Hopping, repulsion and size of a triple dot from its chiral exchange splitting

1. The data

I consider three electrons in a Si/SiGe triple dot. The dots sit at the corners of an equilateral triangle, and a magnetic field B is normal to its plane. From level spacings I want to infer the hopping t, the on-site repulsion U and the side L, each with its error. The readings were made for this exercise and are rounded as data are. They belong to the model of section 2 and to no actual device.

The readings concern the three lowest levels with total spin projection S_z = +1/2. The frequency f₁ is the distance from the highest of the three to the lowest, divided by h, and f₂ is the distance from the highest to the middle one, divided by h. Each has an independent Gaussian error of standard deviation σ = 0.5 MHz, and I treat the fields as free of error. The last two columns hold the mean m = (f₁ + f₂)/2 and the difference y = f₁ − f₂.

B (T)    f₁ (MHz)    f₂ (MHz)    m (MHz)    y (MHz)
0.05     1219.6      1196.5      1208.05    23.1
0.10     1228.7      1187.0      1207.85    41.7
0.15     1237.2      1179.6      1208.40    57.6
0.20     1242.2      1174.2      1208.20    68.0
0.25     1242.3      1172.8      1207.55    69.5
0.30     1239.9      1176.6      1208.25    63.3
0.35     1234.4      1182.2      1208.30    52.2
0.40     1224.6      1190.4      1207.50    34.2

2. Model and conventions

I assume one orbital per dot, with further valley and orbital states left out. The dots have equal energies, the bonds have equal hoppings, and t and U do not depend on B. There is no spin-orbit coupling, and the g factor is the same on all dots. The Zeeman energy is then a constant at fixed S_z and drops out of the spacings.

I number the dots 1, 2, 3 counterclockwise as seen from +z and take B along +z. The flux is F = BA, with A = √3 L²/4. With F₀ = h/e and e > 0 I define

φ = 2πF/F₀ = kB,   k = eA/ħ.

An electron of charge −e that goes round 1 → 2 → 3 → 1 acquires the Peierls factor exp(−iφ). I choose the gauge that puts a third of the phase on each bond. Let T_ij = Σ_α c†_iα c_jα move an electron from dot j to dot i, with α the spin index, and let R = T₂₁ + T₃₂ + T₁₃. The Hubbard Hamiltonian is

H = H_t + U Σ_j n_j↑ n_j↓,   H_t = −t [exp(−iφ/3) R + exp(iφ/3) R†].   (1)

I take t > 0 and t ≪ U. Spin operators S_j are in units of ħ, and χ = S₁·(S₂ × S₃) is the scalar chirality.

3. The spin Hamiltonian to third order

Let P project on the states with one electron per dot. Any other state of three electrons has one doubly occupied dot and one empty dot, so its unperturbed energy is U. A single hop takes a singly occupied state into this second group, and hence P H_t P = 0. In a product of two or three hops that starts and ends in P, each intermediate state therefore has the energy denominator −U. Degenerate perturbation theory gives

H_eff = −P H_t² P/U + P H_t³ P/U².   (2)

To turn hops into spins I introduce the Pauli matrices τ and the 2 × 2 matrices M_j = 1/2 + S_j·τ and N_j = 1/2 − S_j·τ. On a singly occupied dot

c†_jα c_jβ = (M_j)_βα,   c_jα c†_jβ = (N_j)_αβ.

The traces I need are tr(τ_a τ_b) = 2δ_ab and tr(τ_a τ_b τ_c) = 2iε_abc. All operator products below are understood between projectors P.

At second order an electron hops across a bond and one hops back, so the phases cancel:

T₁₂T₂₁ = tr(M₁N₂) = 1/2 − 2 S₁·S₂.

The opposite order gives the same. Each bond thus contributes J(S_i·S_j − 1/4), with J = 4t²/U.

At third order the occupations are restored if the net number of hops is the same on each bond. A net number of zero needs an even number of hops, so three hops must use each bond once, all in the same sense. For the counterclockwise sense there are six orderings. Two of them begin with the hop 1 → 2. Collecting the fermion operators dot by dot takes an even permutation in the first and an odd one in the second:

T₁₃T₃₂T₂₁ = tr(M₁N₃N₂),   T₃₂T₁₃T₂₁ = −tr(M₁M₃N₂).

Since N₃ − M₃ = −2 S₃·τ, their sum is

−2 tr[(1/2 + S₁·τ)(S₃·τ)(1/2 − S₂·τ)] = 2 S₂·S₃ − 2 S₁·S₃ − 4iχ.

The other four orderings follow by cyclic relabelling. The scalar products cancel in the total, while χ is unchanged by the relabelling, so P R³ P = −12iχ. The clockwise sense gives the Hermitian conjugate. Therefore

P H_t³ P = −t³ [−12i exp(−iφ) + 12i exp(iφ)] χ = 24 t³ sin φ χ,

and (2) becomes

H_eff = J Σ_bonds (S_i·S_j − 1/4) + K sin(2πF/F₀) S₁·(S₂ × S₃),
J = 4t²/U,   K = 24t³/U².   (3)

The plus sign of the chiral term belongs to the conventions of section 2. It reverses if I reverse the sign of t or the direction of the field.

4. Levels and inversion

For total spin S the sum of the three scalar products is [S(S + 1) − 9/4]/2. The exchange term is therefore zero for S = 3/2 and −3J/2 for S = 1/2.

The sector S_z = +1/2 has three spin states, labelled by the position of the down spin. I write χ as (i/2) S₁ᶻ(S₂⁺S₃⁻ − S₂⁻S₃⁺) plus its two cyclic partners. In this sector that gives χ = (i/4)(C − C†), where C moves the down spin from dot j to dot j + 1. The eigenvalues of C are exp(iq) with q = 0, ±2π/3, and those of χ are −(1/2) sin q. The symmetric state q = 0 has S = 3/2 and χ = 0. The other two have S = 1/2 and χ = ±√3/4. The three energies are

E = 0,   E = −6t²/U ± 6√3 (t³/U²) sin φ.

For √3 t < U the level at zero is the highest. The model then predicts

m = G,   y = D |sin kB|,
hG = 6t²/U,   hD = 12√3 t³/U².   (4)

The mean fixes the combination t²/U. The chiral splitting supplies a second combination, t³/U², and I can solve for both parameters:

t = hG²/(√3 D),   U = 2hG³/D².   (5)

The field dependence of the splitting gives the size:

A = ħk/e,   L = [(4/√3) A]^(1/2).   (6)

I assume that all eight fields lie on the first arch of the sine, 0 < kB < π, so that I can drop the modulus in (4).

5. The fit

Because f₁ and f₂ have independent errors of equal size, m has variance σ²/2 and y has variance 2σ². Their covariance is (σ² − σ²)/2 = 0. The least-squares problem thus separates into one for G and one for D and k.

The estimate of G is the average of the eight means, G = 1208.01 MHz.

For the splitting I write u = sin kB and v = B cos kB and minimise Q = Σ(y − Du)²/(2σ²). Sums run over the eight rows. Setting the derivatives with respect to D and k to zero gives

Σ(y − Du)u = 0,   Σ(y − Du)v = 0.   (7)

The first condition yields D = Σyu/Σu². The second then becomes one equation for k,

(Σyv)(Σu²) = (Σyu)(Σuv).

Its root at the minimum of Q is k = 6.568 T⁻¹, a period of 0.957 T in the field, and with it D = 69.50 MHz.

The minimum is Q = 4.8, with 6 degrees of freedom. The corresponding sum for the means, Σ(m − G)²/(σ²/2), is 6.6, with 7. A chi-square variable with ν degrees of freedom has mean ν and standard deviation √(2ν). Both sums lie within one standard deviation of their means, so the readings are consistent with a constant m and a sinusoidal y.

The eight splittings trace one arch of the sine, which peaks at B = 0.239 T and returns to zero at 0.478 T, where half a flux quantum threads the triangle. The points are the differences y from the table, each with an error of √2 σ = 0.71 MHz, and the curve is D |sin kB| with the fitted D = 69.50 MHz and k = 6.568 T⁻¹.

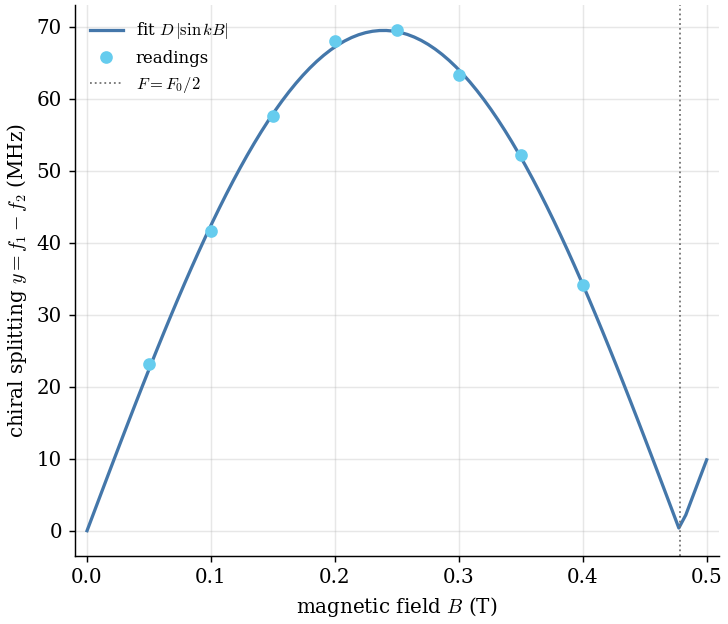

6. How the errors carry through

The average of eight independent means has the error σ_G = σ/√(2 × 8) = σ/4, which is 0.125 MHz.

For D and k I let the readings change by δy and linearise (7), dropping terms proportional to the residuals. With a = Σu², b = Σuv and d = Σv² I obtain

a δD + b D δk = Σu δy,
b δD + d D δk = Σv δy.

The right sides have variances 2σ²a and 2σ²d and covariance 2σ²b. Their covariance matrix is thus 2σ² times the coefficient matrix on the left. It follows that the covariance matrix of (δD, D δk) is 2σ² times the inverse of that matrix, whose diagonal gives

σ_D² = 2σ² d/(ad − b²),   σ_k² = 2σ² a/[D²(ad − b²)].   (8)

At the fitted k, I find a = 4.75, b = −0.288 T and d = 0.207 T². Then σ_D = 0.34 MHz and σ_k = 0.023 T⁻¹.

Next I take logarithmic differentials of (5) and (6):

δt/t = 2 δG/G − δD/D,
δU/U = 3 δG/G − 2 δD/D,
δL/L = δk/(2k).   (9)

The relative errors of the fitted frequencies are η_G = σ_G/G = 0.010 % and η_D = σ_D/D = 0.49 %. G comes from the means and D from the differences, so they are uncorrelated, and

(σ_t/t)² = 4η_G² + η_D²,
(σ_U/U)² = 9η_G² + 4η_D²,
cov(δt/t, δU/U) = 6η_G² + 2η_D².   (10)

Equations (5), (6), (9) and (10) give the third-order estimates

t = 50.13 ± 0.24 μeV,
U = 3.019 ± 0.029 meV,
L = 99.92 ± 0.18 nm.

The loop area is 4320 nm². The coefficients in (3) follow directly from the fitted frequencies: J = 2hG/3 = 3.331 μeV and K = 2hD/√3 = 0.332 μeV. The ratio t/U = 0.0166 satisfies the condition √3 t < U that I used to order the levels.

By (4), D/G = 2√3 t/U, and so η_D/η_G = (σ_D/σ_G) U/(2√3 t), which here is 47. The error of the chiral splitting therefore dominates both variances in (10), and the relative error of U is about twice that of t. For the same reason the two errors are almost fully correlated, with a correlation coefficient of 0.99994. The allowed region in the (t, U) plane is a narrow strip along t²/U = constant: in 2 δt/t − δU/U the term δD/D cancels and δG/G is left.

7. The error from stopping at third order

To find the bias of (5), I diagonalise (1) numerically in the nine states with two up electrons and one down electron, using the t and U just obtained. From its three lowest levels I form m and y as before.

At φ = π/2 the mean is G(1 + ε_G) and the splitting is D(1 + ε_D), with ε_G = −0.083 % and ε_D = −0.41 %. At φ = π/6 each of these two fractional shifts is the same to within one part in a hundred. I therefore treat them as constant factors over the arch, which leaves k and L unchanged.

The quantities that belong in (5) are then G/(1 + ε_G) and D/(1 + ε_D). The corrected parameters are

t′ = t (1 + ε_D)/(1 + ε_G)²,   U′ = U (1 + ε_D)²/(1 + ε_G)³.

This lowers t by 0.25 % and U by 0.58 %, in each case by less than the standard error. A second diagonalisation, with t′ and U′ at φ = π/2, returns the fitted G and D to better than one part in ten thousand. Keeping the relative errors from (10), I arrive at

t′ = 50.01 ± 0.24 μeV,
U′ = 3.00 ± 0.03 meV,
L = 99.9 ± 0.2 nm.

8. What the readings leave open

Reversing the sign of t exchanges the two chiral levels and leaves f₁ and f₂ unchanged, so the readings determine |t|. With my premise t > 0, the lowest of the three levels has χ = −√3/4 on the first arch. For t < 0 it would have χ = +√3/4.

The fields are whole multiples of ΔB = 0.05 T. Replacing k by π/ΔB − k therefore leaves each value of |sin kB| unchanged, and a triangle of side 292 nm would fit equally well. My value of L rests on the first-arch premise, which excludes this solution.

Finally, suppose I add an equal repulsion U₁ between electrons on different dots. A configuration with occupations (1, 1, 1) gains 3U₁, and one with occupations (2, 1, 0) gains 2U₁. The cost of a double occupation becomes U − U₁, and the spacings depend on U and U₁ through this difference. In that extended model the inferred 3.00 meV is the value of U − U₁.